# Critical radius of a strained oxide precipitate with point-defect exchange

## Statement

A spherical SiO$_x$ nucleus lies in a silicon crystal that contains dissolved interstitial oxygen, vacancies V and self-interstitials I. For each SiO$_x$ unit formed, the nucleus takes up $x$ oxygen atoms, absorbs $\beta$ vacancies and emits $\gamma$ self-interstitials. Its critical radius is

$$r_c=\frac{2\sigma\Omega}{kT\left(x\ln S_O+\beta\ln S_V-\gamma\ln S_I\right)-6\mu\delta\varepsilon\,\Omega},\qquad \varepsilon=\frac{\delta}{1+4\mu/(3\kappa)},$$

provided that the denominator is positive. A nucleus with $r<r_c$ lowers its free energy by dissolving, and one with $r>r_c$ lowers it by growing. If the denominator is zero or negative, a nucleus of any radius lowers its free energy by dissolving.

**Symbols and conventions**

- $S_j=C_j/C_j^*$ is the concentration of species $j$ divided by its equilibrium value at temperature $T$. For V and I, $C_j^*$ is the thermal equilibrium concentration. For oxygen, $C_O^*$ is the concentration in equilibrium with unstressed oxide behind a flat interface, with $S_V=S_I=1$.
- $\Omega$ is the volume of the silicon lattice sites that one SiO$_x$ unit takes over. The unit keeps one silicon atom. A further $\beta$ atoms leave to fill the absorbed vacancies, and $\gamma$ atoms leave as interstitials. With $\Omega_{Si}$ the volume per lattice site,
$$\Omega=(1+\beta+\gamma)\,\Omega_{Si}.$$
- $\delta$ is the linear misfit. If an unstressed SiO$_x$ unit has volume $\Omega_P$, then
$$(1+\delta)^3=\frac{\Omega_P}{(1+\beta+\gamma)\,\Omega_{Si}}.$$
- $r$ is the radius of the region taken over, measured in the undeformed lattice. The deformed radius is $r(1+\varepsilon)$.
- $\sigma$ is the interface free energy per unit of undeformed area, $\mu$ the shear modulus of the crystal and $\kappa$ the bulk modulus of the oxide.

**Direct consequences**

Since $\varepsilon$ has the sign of $\delta$, the strain term $6\mu\delta\varepsilon\,\Omega$ is never negative. It vanishes when $\beta+\gamma=\Omega_P/\Omega_{Si}-1$, where the space supplied equals the space needed.

At fixed positive $\beta$ and $\gamma$, a larger $S_V$ lowers $r_c$ and a larger $S_I$ raises it. If V and I are in recombination equilibrium, $S_VS_I=1$, the defect terms combine to $-(\beta+\gamma)\ln S_I$. Then $\beta$ and $\gamma$ enter $r_c$ through their sum alone, because $\Omega$ and $\delta$ also depend on that sum.

## Application: a fast ramp to 1000 °C

Consider a model crystal whose nuclei were formed at 750 °C. The ramp is taken to be so fast that the nuclear radius $r_0$ and the dissolved oxygen concentration $C_O$ do not change during heating. The solubility is modelled by $C_O^*=C_0\exp(-E/kT)$. All parameters below are assumed, and $\sigma$, $\mu$, $\kappa$, $\beta$, $\gamma$ and both volumes are taken as independent of temperature.

| Assumed parameter | Value |
|---|---|
| $x$, $\beta$, $\gamma$ | 2, 0.1, 0.5 |
| $\Omega_{Si}$, $\Omega_P$ | 0.02 nm³, 0.045 nm³ |
| $\mu$, $\kappa$ | 60 GPa, 35 GPa |
| $\sigma$ | 0.5 J/m² |
| $C_O$, $C_0$ | 8 × 10¹⁷ cm⁻³, 10²³ cm⁻³ |
| $E$ | 1.5 eV |
| $S_V$, $S_I$ where defects are off equilibrium | 0.5, 2 |
| $r_0$ | 2.5 nm |

The site count gives $\Omega=$ 0.0320 nm³ and $\delta=$ 0.120. The constrained strain is $\varepsilon=$ 0.0366, and the strain term is 0.317 eV per unit. The critical radii follow.

| Temperature | $S_V$, $S_I$ | Chemical term (eV per unit) | $r_c$ (nm) |
|---|---|---|---|
| 750 °C | 0.5, 2 | 0.894 | 0.346 |
| 1000 °C | 1, 1 | 0.425 | 1.85 |
| 1000 °C | 0.5, 2 | 0.379 | 3.21 |

The nucleus of radius $r_0$ is supercritical at the lower temperature. At the upper temperature it would still be supercritical with point defects in equilibrium, but the assumed interstitial excess and vacancy deficit make it subcritical. It therefore dissolves. Dissolution runs the exchange backwards: each unit lost absorbs $\gamma$ interstitials and releases $\beta$ vacancies.

The temperature at which $r_c=r_0$ has a closed form when $S_V$ and $S_I$ are held fixed. Inserting the solubility law turns the chemical term into

$$xE-kT\,B,\qquad B=x\ln\frac{C_0}{C_O}-\beta\ln S_V+\gamma\ln S_I .$$

For $B>0$ this term falls linearly with temperature. Setting it equal to $\Omega(6\mu\delta\varepsilon+2\sigma/r_0)$ gives

$$T_d=\frac{xE-\Omega\left(6\mu\delta\varepsilon+2\sigma/r_0\right)}{kB}.$$

Above $T_d$ the nucleus is subcritical. The model gives $T_d$ = 991.4 °C, which lies below the temperature reached by the ramp. Letting $r_0\to\infty$ gives 1030.2 °C, the temperature at which the denominator of $r_c$ vanishes in this model.

The critical radius climbs ever more steeply with temperature, and with the defects off equilibrium it crosses $r_0$ at $T_d$, while with the defects in equilibrium it stays below $r_0$ over the whole range shown. The curves give $r_c$ for $S_V=$ 0.5, $S_I=$ 2 and for $S_V=S_I=1$, with $C_O$ fixed at 8 × 10¹⁷ cm⁻³ and the other parameters as in the table of assumed values; the horizontal line marks $r_0=$ 2.5 nm.

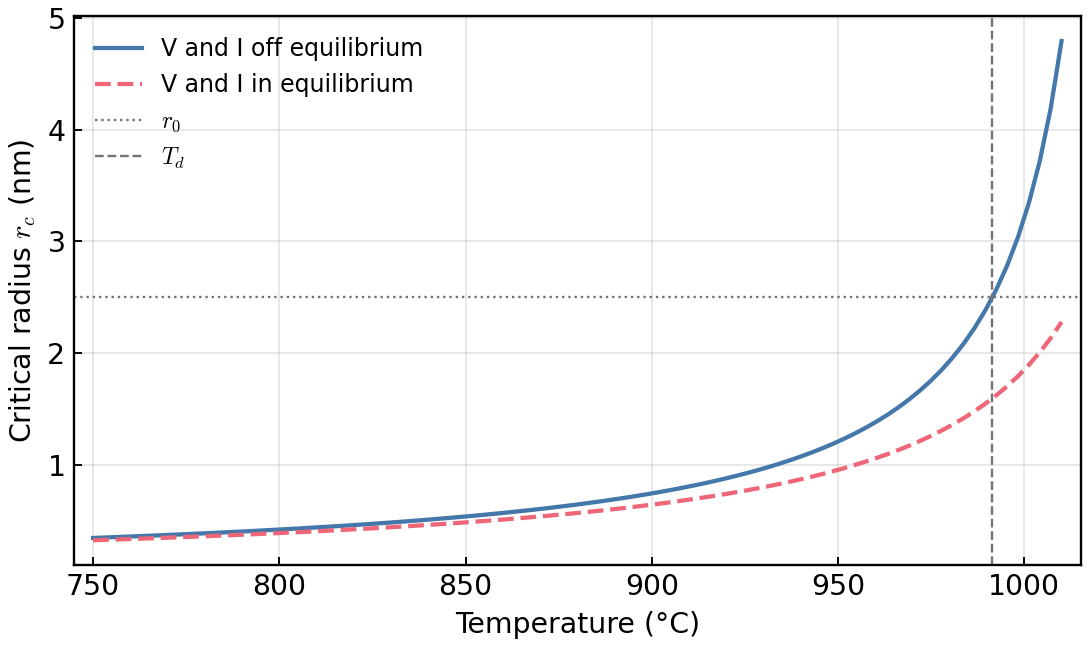

## First derivation: maximum of the total free energy

This route adds up the free energy of a complete nucleus and finds its stationary point.

**Chemical part.** In dilute solution the chemical potential of each mobile species is $\mu_j=\mu_j^*+kT\ln S_j$. Forming one unit consumes $x$ oxygen atoms and $\beta$ vacancies and produces $\gamma$ interstitials. With all $S_j=1$ the formation of unstressed oxide at a flat interface costs no free energy, by the definition of the $C_j^*$. The change per unit is therefore

$$\Delta g=-kT\left(x\ln S_O+\beta\ln S_V-\gamma\ln S_I\right)\equiv-A .$$

A nucleus of radius $r$ holds $4\pi r^3/(3\Omega)$ units.

**Elastic part.** Let the interface have a trial displacement $er$, with $e$ still unknown. The oxide, whose stress-free linear strain is $\delta$, is then compressed uniformly by the linear strain $\delta-e$. Its volume strain has magnitude $3(\delta-e)$, so its energy density is

$$\tfrac12\kappa\left[3(\delta-e)\right]^2=\tfrac92\kappa(\delta-e)^2 .$$

In the crystal, at distance $R$ from the centre, the radial displacement $u(R)$ of least energy satisfies

$$u''+\frac{2u'}{R}-\frac{2u}{R^2}=0 .$$

The solution that decays at infinity and equals $er$ at $R=r$ is $u=er^3/R^2$. Its radial strain is $-2er^3/R^3$, and each of its two tangential strains is $er^3/R^3$. The dilatation is zero, so the energy density is $\mu$ times the sum of the squared principal strains, $6\mu e^2r^6/R^6$. Integration over the crystal gives

$$\int_r^\infty 6\mu e^2\frac{r^6}{R^6}\,4\pi R^2\,dR=6\mu e^2\,\frac{4\pi r^3}{3}.$$

The total elastic energy per unit volume of the nucleus is thus

$$f(e)=\tfrac92\kappa(\delta-e)^2+6\mu e^2 .$$

The interface settles where $f$ is least:

$$f'(e)=-9\kappa(\delta-e)+12\mu e=0\quad\Rightarrow\quad e=\frac{\delta}{1+4\mu/(3\kappa)}=\varepsilon .$$

This condition also reads $3\kappa(\delta-\varepsilon)=4\mu\varepsilon$. Using it in the first term of $f$,

$$f(\varepsilon)=6\mu\varepsilon(\delta-\varepsilon)+6\mu\varepsilon^2=6\mu\delta\varepsilon .$$

**Stationary point.** With the interface energy included,

$$G(r)=4\pi r^2\sigma-\frac{4\pi r^3}{3\Omega}\left(A-6\mu\delta\varepsilon\,\Omega\right).$$

Differentiation gives

$$\frac{dG}{dr}=8\pi r\sigma-\frac{4\pi r^2}{\Omega}\left(A-6\mu\delta\varepsilon\,\Omega\right).$$

For a positive bracket the nonzero root is

$$r_c=\frac{2\sigma\Omega}{A-6\mu\delta\varepsilon\,\Omega},$$

which is the stated result. In terms of this root, $dG/dr=8\pi\sigma r(1-r/r_c)$. The derivative is positive below $r_c$ and negative above it, so $G$ has a maximum there. Its height is $G(r_c)=\tfrac{4\pi}{3}\sigma r_c^2$. For a zero or negative bracket, $dG/dr>0$ at every $r>0$, and dissolution lowers $G$ from any radius.

## Second derivation: local equilibrium at the interface

This route uses forces and mass action at the interface.

**Stress balance.** A radial displacement $u=a/R^2$ in the crystal has zero dilatation. Its stresses are

$$\sigma_{RR}=2\mu u'=-\frac{4\mu a}{R^3},\qquad \sigma_{\theta\theta}=\frac{2\mu u}{R}=\frac{2\mu a}{R^3}.$$

They satisfy the radial force balance $\sigma_{RR}'+2(\sigma_{RR}-\sigma_{\theta\theta})/R=0$ and vanish at infinity. Let the interface displacement be $\varepsilon r$, so that $a=\varepsilon r^3$. The crystal then carries the radial stress $-4\mu\varepsilon$ at the interface. The oxide, compressed from linear strain $\delta$ to $\varepsilon$, carries $-3\kappa(\delta-\varepsilon)$. Continuity of traction requires

$$3\kappa(\delta-\varepsilon)=4\mu\varepsilon,$$

which yields $\varepsilon=\delta/(1+4\mu/(3\kappa))$.

**Elastic load on an advancing interface.** Let the interface advance by $dr$ through the undeformed lattice. Denote the oxide side by $p$ and the crystal side by $m$. Per unit area, two changes contribute to the elastic energy.

1. A layer of thickness $dr$ changes its energy density from $w_m$ to $w_p$, contributing $(w_p-w_m)\,dr$.
2. The displacement fields readjust by $\delta u_p$ and $\delta u_m$. Because the stresses are in equilibrium, the divergence theorem reduces this contribution to $\sigma_{RR}(\delta u_p-\delta u_m)$ at the interface.

The displacement must remain continuous at the moved interface:

$$\delta u_p+u_p'\,dr=\delta u_m+u_m'\,dr .$$

Hence $\delta u_p-\delta u_m=-(u_p'-u_m')\,dr$, and the energy required per unit volume transformed is

$$q=w_p-w_m-\sigma_{RR}(u_p'-u_m').$$

This is Eshelby's force on an interface. The local values are

$$w_p=\tfrac92\kappa(\delta-\varepsilon)^2=6\mu\varepsilon(\delta-\varepsilon),\qquad w_m=\mu\left(4+1+1\right)\varepsilon^2=6\mu\varepsilon^2,$$

$$\sigma_{RR}=-4\mu\varepsilon,\qquad u_p'=\varepsilon,\qquad u_m'=-2\varepsilon .$$

Insertion gives

$$q=6\mu\varepsilon(\delta-\varepsilon)-6\mu\varepsilon^2+12\mu\varepsilon^2=6\mu\delta\varepsilon .$$

**Capillary load.** A patch of a sphere has two principal curvatures, each equal to $1/r$. When the patch advances by $dr$, its area grows by the fraction $2\,dr/r$ to first order. The interface energy required per unit volume transformed is therefore $2\sigma/r$.

**Mass action.** Adding one unit transforms the volume $\Omega$, so the two loads raise the free energy of the product by

$$w=\Omega\left(\frac{2\sigma}{r}+6\mu\delta\varepsilon\right).$$

For the exchange reaction in dilute solution, equilibrium fixes the product $C_O^{\,x}C_V^{\,\beta}C_I^{-\gamma}$. At a flat, unstressed interface its value is the same product of the $C_j^*$. Raising the free energy of the product by $w$ multiplies the equilibrium value by $\exp(w/kT)$. Hence

$$S_O^{\,x}\,S_V^{\,\beta}\,S_I^{-\gamma}=\exp\left[\frac{\Omega}{kT}\left(\frac{2\sigma}{r}+6\mu\delta\varepsilon\right)\right].$$

Taking logarithms and solving for $r$ reproduces the stated $r_c$.

The right-hand side decreases as $r$ increases. A nucleus smaller than $r_c$ thus needs a larger concentration product than the crystal supplies, and it loses units. A nucleus larger than $r_c$ needs a smaller product, and it gains them. The equilibrium at $r_c$ is unstable, in agreement with the maximum found by the first route.

## What each route assumes

**Both routes**

- The nucleus is a sphere in an infinite crystal that is free of stress at infinity. Both phases are isotropic and linearly elastic, and strains are referred to the undeformed lattice.
- The interface is coherent in the mechanical sense: displacement and traction are continuous across it. The misfit is relieved by the stated exchange of point defects and by elastic strain.
- $\sigma$ does not depend on radius, strain or composition.
- $x$, $\beta$ and $\gamma$ are fixed numbers, the same for growth and dissolution.
- Oxygen, vacancies and interstitials form dilute ideal solutions with uniform concentrations. The elastic field is compatible with this uniformity for defects that act as isotropic centres of dilatation: the mean stress in the crystal is zero, so their first-order interaction energy with the field is zero.

**First route**

- The nucleus has a total free energy that is a differentiable function of a continuous radius.
- The surrounding crystal is a reservoir: forming the whole nucleus leaves the $S_j$ unchanged.
- The elastic field is the one of least energy at each radius.

**Second route**

- The exchange reaction can reach equilibrium at the interface, with the concentrations there equal to those in the surrounding crystal.
- The stresses are in mechanical equilibrium while the interface makes a small advance.
- The $S_j$ need to stay fixed during the exchange of a small number of units, and not during the formation of the whole nucleus.